Dear colleague,

Within the model stated below, counts of the cells that lose their bit during a pause in refresh determine the longest refresh interval of an embedded DRAM cache, with and without error correction. I shall go from such counts to the two parameters of a retention law, from these to the two intervals, and from the errors of the data to the errors of the results. The cache and its counts are made for the exercise, so every result belongs to this model cache.

## The data

The cache has $M$ = 524288 lines of $n$ = 523 cells, or $N=Mn$ = 2.74 × 10⁸ cells in all. Each line is one code word with $k$ = 512 data bits, ten Hamming check bits and one overall parity bit; the ten check bits meet the Hamming condition $2^{10}\ge k+10+1$. The decoder repairs any single faulty bit, and I call a line with two or more faulty bits uncorrectable. Your requirement is that the expected number of uncorrectable lines in an array be at most $q$ = 0.001.

Suppose that you switch correction off, write every cell to the state that leaks, suspend refresh for a time $T_j$, and count the failed cells $K_j$. You do this five times on the same array, at one temperature and supply voltage, doubling the pause each time.

| $j$ | Pause $T_j$ (ms) | Failed cells $K_j$ |
|---|---|---|
| 1 | 0.25 | 7 |
| 2 | 0.50 | 33 |
| 3 | 1.00 | 226 |
| 4 | 2.00 | 1301 |
| 5 | 4.00 | 8034 |

At the longest pause you also find $D$ = 66 lines that contain two or more failed cells. I keep this number out of the fit and use it afterwards to test independence.

## The model and its two intervals

I make two assumptions. First, each cell has a retention time that does not change from one trial to the next, and it counts as faulty whenever the pause or refresh interval $T$ exceeds that time. This takes the worst case for the stored data. Second, the retention times of all cells, check bits included, are independent draws from one distribution, for which the failure probability is

$$p(T)=\left(\frac{T}{T_0}\right)^{b},\qquad 0\le T\le T_0. \tag{1}$$

The exponent $b>0$ and the scale $T_0$ are the unknowns. Since the same cells fail in every interval, $q$ is a number per array, averaged over arrays, and is not a rate. By Markov's inequality, the probability that an array has any uncorrectable line is then at most $q$.

The number of faulty cells in a line is binomial, so the probability of two or more is

$$P_2=1-(1-p)^n-np(1-p)^{n-1}=n(n-1)\int_0^p x(1-x)^{n-2}\,dx. \tag{2}$$

The two forms agree because both vanish at $p=0$ and have the same derivative. Inserting Bernoulli's inequality, $1-(n-2)x\le(1-x)^{n-2}\le1$, into the integral gives

$$\frac{n(n-1)}{2}p^2\left[1-\frac{2(n-2)}{3}p\right]\le P_2\le\frac{n(n-1)}{2}p^2. \tag{3}$$

Thus $P_2$ approaches the number of pairs in a line times $p^2$ when $np\ll1$, a stronger condition than $p\ll1$. Setting $M$ times the upper bound equal to $q$ gives the allowed cell failure probability $p_s$ and the interval $T_s$ with single-error correction:

$$p_s=\sqrt{\frac{2q}{Mn(n-1)}},\qquad T_s=T_0\left[\frac{2q}{Mn(n-1)}\right]^{1/(2b)}. \tag{4}$$

Because $np_s=\sqrt{2qn/[M(n-1)]}$, the condition $np_s\ll1$ amounts to $q\ll M$; here $np_s$ = 6.18 × 10⁻⁵. The upper bound in (3) guarantees that $T_s$ meets your requirement. The lower bound consists of the first two terms of the expansion of $P_2$, so the root of $MP_2=q$ is $p_s[1+(n-2)p_s/3]$ to first order in $np_s$. To that order the longest admissible interval exceeds $T_s$ by the fraction $(n-2)p_s/(3b)$.

Without correction a line is lost with probability $1-(1-p)^n$, whose leading term and upper bound is $np$. For the same $M$, $n$ and $q\ll M$, the uncorrected interval $T_u$ follows from $Mnp=q$:

$$p_u=\frac{q}{Mn},\qquad T_u=T_0\left(\frac{q}{Mn}\right)^{1/b}. \tag{5}$$

The probabilities $p_s$ and $p_u$ contain neither unknown. With correction the array may hold on average $Np_s$ = 32.4 faulty cells, a count within the range of your table. Without correction it may hold $Np_u=q$ of them.

## From the counts to the parameters

Your counts are nested: a cell that fails at one pause also fails at all longer ones. The likelihood has to respect this, so I build it from the longest pause downwards. The count $K_5$ is binomial, with $N$ trials and probability $p_5=p(T_5)$. By (1), a cell that has failed at $T_{j+1}$ has already failed at $T_j$ with probability

$$r=\frac{p(T_j)}{p(T_{j+1})}=2^{-b},$$

which is the same for all four steps. Given the counts at the longer pauses, $K_j$ is therefore binomial with $K_{j+1}$ trials and probability $r$. Multiplying the five binomial laws and dropping factors free of the parameters gives

$$\mathcal L\propto p_5^{K_5}(1-p_5)^{N-K_5}\;r^{A}(1-r)^{S-A},\qquad A=\sum_{j=1}^{4}K_j,\quad S=\sum_{j=2}^{5}K_j.$$

Setting the derivatives of $\ln\mathcal L$ with respect to $p_5$ and $r$ to zero yields the maximum-likelihood estimates

$$\hat p_5=\frac{K_5}{N},\qquad \hat r=\frac{A}{S},\qquad \hat b=-\frac{\ln\hat r}{\ln2},\qquad \hat T_0=T_5\,\hat p_5^{-1/\hat b}. \tag{6}$$

Your table has $A$ = 1567 and $S$ = 9594. Hence $\hat p_5$ = 2.93 × 10⁻⁵, $\hat r$ = 0.1633, $\hat b$ = 2.614 and $\hat T_0$ = 217 ms. From here on, numerical values use these estimates, and I omit the hats where no distinction is needed.

To test whether one exponent serves all four steps, form the standardized residuals $z_j=(K_j-rK_{j+1})/\sqrt{r(1-r)K_{j+1}}$.

| $j$ | Counted $K_j$ | Predicted $rK_{j+1}$ | $z_j$ |
|---|---|---|---|
| 1 | 7 | 5.4 | 0.76 |
| 2 | 33 | 36.9 | -0.70 |
| 3 | 226 | 212.5 | 1.01 |
| 4 | 1301 | 1312.2 | -0.34 |

Pearson's statistic is $\sum z_j^2$ = 2.21. With four steps and one fitted ratio, its distribution in the limit of large counts is chi-squared with three degrees of freedom, of mean 3. Your value lies below that mean, so the counts give no ground for rejecting (1) between $T_1$ and $T_5$.

## How the counting errors carry through

By an error I mean one standard deviation over arrays drawn from the same distribution, calculated to first order in the fluctuations. Define $e_j=K_j-rK_{j+1}$ with the true $r$, so that

$$\hat r-r=\frac{1}{S}\sum_{j=1}^{4}e_j.$$

Given the counts at the longer pauses, $e_j$ has mean zero and variance $r(1-r)K_{j+1}$. It is therefore uncorrelated with any function of those counts, in particular with $K_5$ and with the $e_i$ of higher index. The four variances add. To first order the denominator may be replaced by its mean, which I estimate by the observed $S$. Then $\hat r$ has variance $r(1-r)/S$ and is uncorrelated with $\hat p_5$. Using $\Delta b=-\Delta r/(r\ln2)$ and the binomial variance of $K_5$, I obtain the errors of $b$ and of $\ln p_5$:

$$\sigma_b=\frac{1}{\ln2}\sqrt{\frac{1-r}{rS}},\qquad \sigma_p=\sqrt{\frac{1-p_5}{K_5}}. \tag{7}$$

Their values are $\sigma_b$ = 0.033 and $\sigma_p$ = 0.011.

Now write (1) in terms of these two uncorrelated estimates. The time at which the failure probability reaches a chosen value $p$ is $T=T_5(p/p_5)^{1/b}$, and the choices $p=p_s$, $p_u$ and 1 give $T_s$, $T_u$ and $T_0$. Let $\ell=\ln(T_5/T)$ be the logarithmic distance from the longest pause. Differentiating at fixed $p$ gives

$$\Delta\ln T=\frac{\ell\,\Delta b-\Delta\ln p_5}{b},\qquad \sigma_{\ln T}=\frac{\sqrt{\sigma_p^2+\ell^2\sigma_b^2}}{b}. \tag{8}$$

| Quantity | Value (ms) | $\ell$ | Relative error (percent) |
|---|---|---|---|
| $T_0$ | 217 | -3.99 | 5.1 |
| $T_s$, with correction | 0.485 | 2.11 | 2.7 |
| $T_u$, without correction | 0.0091 | 6.08 | 7.8 |

The interval $T_s$ lies between your first two pauses. The interval $T_u$ is shorter than your first pause by a factor of 27, so its value and its error rest on assuming (1) where you have no counts. The fractional correction to (4) derived above is 7.9 × 10⁻⁶, less than a thousandth of the counting error of $T_s$.

Solving (1) for the two intervals amounts to finding where the fitted count $Np(T)$ reaches the allowed numbers of faulty cells, as the logarithmic plot shows for $b$ = 2.614 and $T_0$ = 217 ms. The fitted line crosses the upper level, $Np_s$ = 32.4, at $T_s$ = 0.485 ms, close to the second of your five counts. It meets the lower level, $Np_u$ = 0.001, only at $T_u$ = 0.0091 ms, far below your shortest pause.

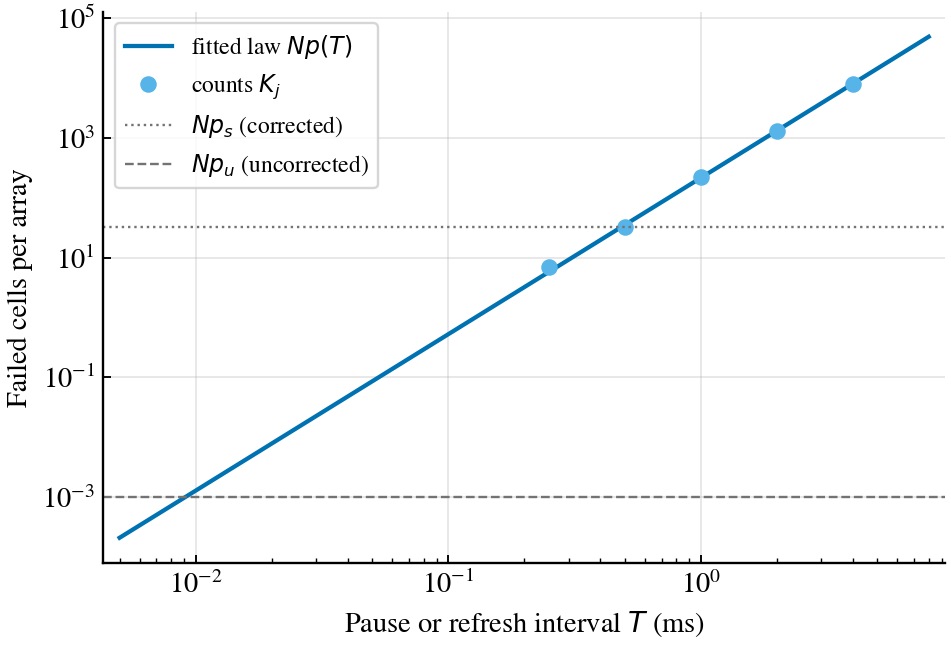

If you report $b$ and $T_0$, report their correlation too. By (8), the covariance of $b$ and $\ln T_0$ is $\ell_0\sigma_b^2/b$, where $\ell_0=\ln(T_5/T_0)$. Their correlation coefficient is therefore $\ell_0\sigma_b/\sqrt{\sigma_p^2+\ell_0^2\sigma_b^2}$ = -0.997. Treating the two as independent in (4) would give the variance $\sigma_{\ln T_0}^2+[\sigma_b\ln(T_0/T_s)/b]^2$, and hence an error in $T_s$ of 9.3 percent in place of 2.7 percent.

The exponent contributes 98 percent of the variance of $\ln T_s$. Pooling $m$ independent arrays with the same distribution multiplies the expected counts by $m$ and divides both errors in (7) by $\sqrt m$. To bring the error of $T_s$ below 1 percent you would need 8 arrays, with $M$ in (4) still referring to one array.

## How timing errors carry through

If all pauses are wrong by a common factor, their ratios remain 2. The estimate of $b$ is unchanged, and each inferred time is wrong by that same factor.

An additive error acts differently. Suppose that each true pause is $T_j+\delta$, while you analyse the counts with the nominal $T_j$. To first order in $\delta$, the mean count $\mu_j=Np(T_j)$ changes by the fraction $b\delta/T_j$. Define the weighted mean

$$w=\frac{\sum_{j=2}^{5}\mu_j/T_j}{\sum_{j=2}^{5}\mu_j}.$$

The mean of $S$ changes by the fraction $b\delta w$. The mean of $A$ changes by $2b\delta w$, because $\mu_j=r\mu_{j+1}$ and $1/T_j=2/T_{j+1}$. Thus $\Delta\ln r=b\delta w$, while $\Delta\ln p_5=b\delta/T_5$. Equations (6) and (8) then give

$$\Delta b=-\frac{b\,\delta\,w}{\ln2},\qquad \Delta\ln T=-\delta\left(\frac{1}{T_5}+\frac{\ell\,w}{\ln2}\right). \tag{9}$$

Here $w$ = 0.307 per ms. An assumed offset $\delta$ = 0.01 ms lowers the inferred $b$ by 0.012, the inferred $T_s$ by 1.2 percent and the inferred $T_u$ by 2.9 percent. An unrecorded delay thus makes both inferred intervals too short. The shift of $T_s$ stays below its counting error as long as $|\delta|$ is less than 0.023 ms.

## A test of independence

Equation (4) relies on independence to give a pair of cells the failure probability $p^2$, and your count $D$ tests this. In the model, $D$ is binomial with $M$ trials and probability $P_2(p_5)$. At the fitted $p_5$, equation (2) gives it a mean of 60.8 and a standard deviation of 7.8. Your 66 lines lie within one standard deviation of that mean.

To see what this test means for the interval, suppose that uncorrectable lines are $g$ times as frequent as independence predicts, with the same $g$ at $T_s$ as at $T_5$. Hold $b$ and $T_0$ at their fitted values. Then $q$ in (4) becomes $q/g$, and $T_s$ is multiplied by $g^{-1/(2b)}$. The data give $g=D/(MP_2)$ = 1.09. Treating $D$ as a Poisson count, the relative error of $g$ is $1/\sqrt D$, which contributes $1/(2b\sqrt D)$ to that of $T_s$. The interval would shorten by 1.6 percent, with an error of 2.4 percent. The shift is smaller than its error, and I keep $g=1$.

## The interval to set

For independent cells obeying (1), with the pauses as recorded, your counts give

- $T_s$ = (0.485 ± 0.013) ms with single-error correction;
- $T_u$ = (0.0091 ± 0.0007) ms without it.

Dividing (4) by (5) removes $T_0$:

$$G=\frac{T_s}{T_u}=\left[\frac{2Mn}{q(n-1)}\right]^{1/(2b)},\qquad \sigma_{\ln G}=\frac{\sigma_b}{b}\ln G. \tag{10}$$

The gain is $G$ = 53.2 ± 2.7. At a fixed energy $E$ per line refresh, the refresh power is $ME/T$, so it falls by the same factor. Removing the check bits from the uncorrected cache would replace $n$ by $k$ in (5) and lengthen $T_u$ by the factor $(n/k)^{1/b}$ = 1.008.

At leading order the expected number of uncorrectable lines grows as $T^{2b}$. If you refresh at the fitted $T_s$, that number is therefore $q$ with a relative error $2b\,\sigma_{\ln T_s}$ of 14 percent. For a margin of two standard deviations in $\ln T_s$, set the interval to $T_s\exp(-2\sigma_{\ln T_s})$ = 0.460 ms, at which the fitted law predicts 7.5 × 10⁻⁴ uncorrectable lines per array.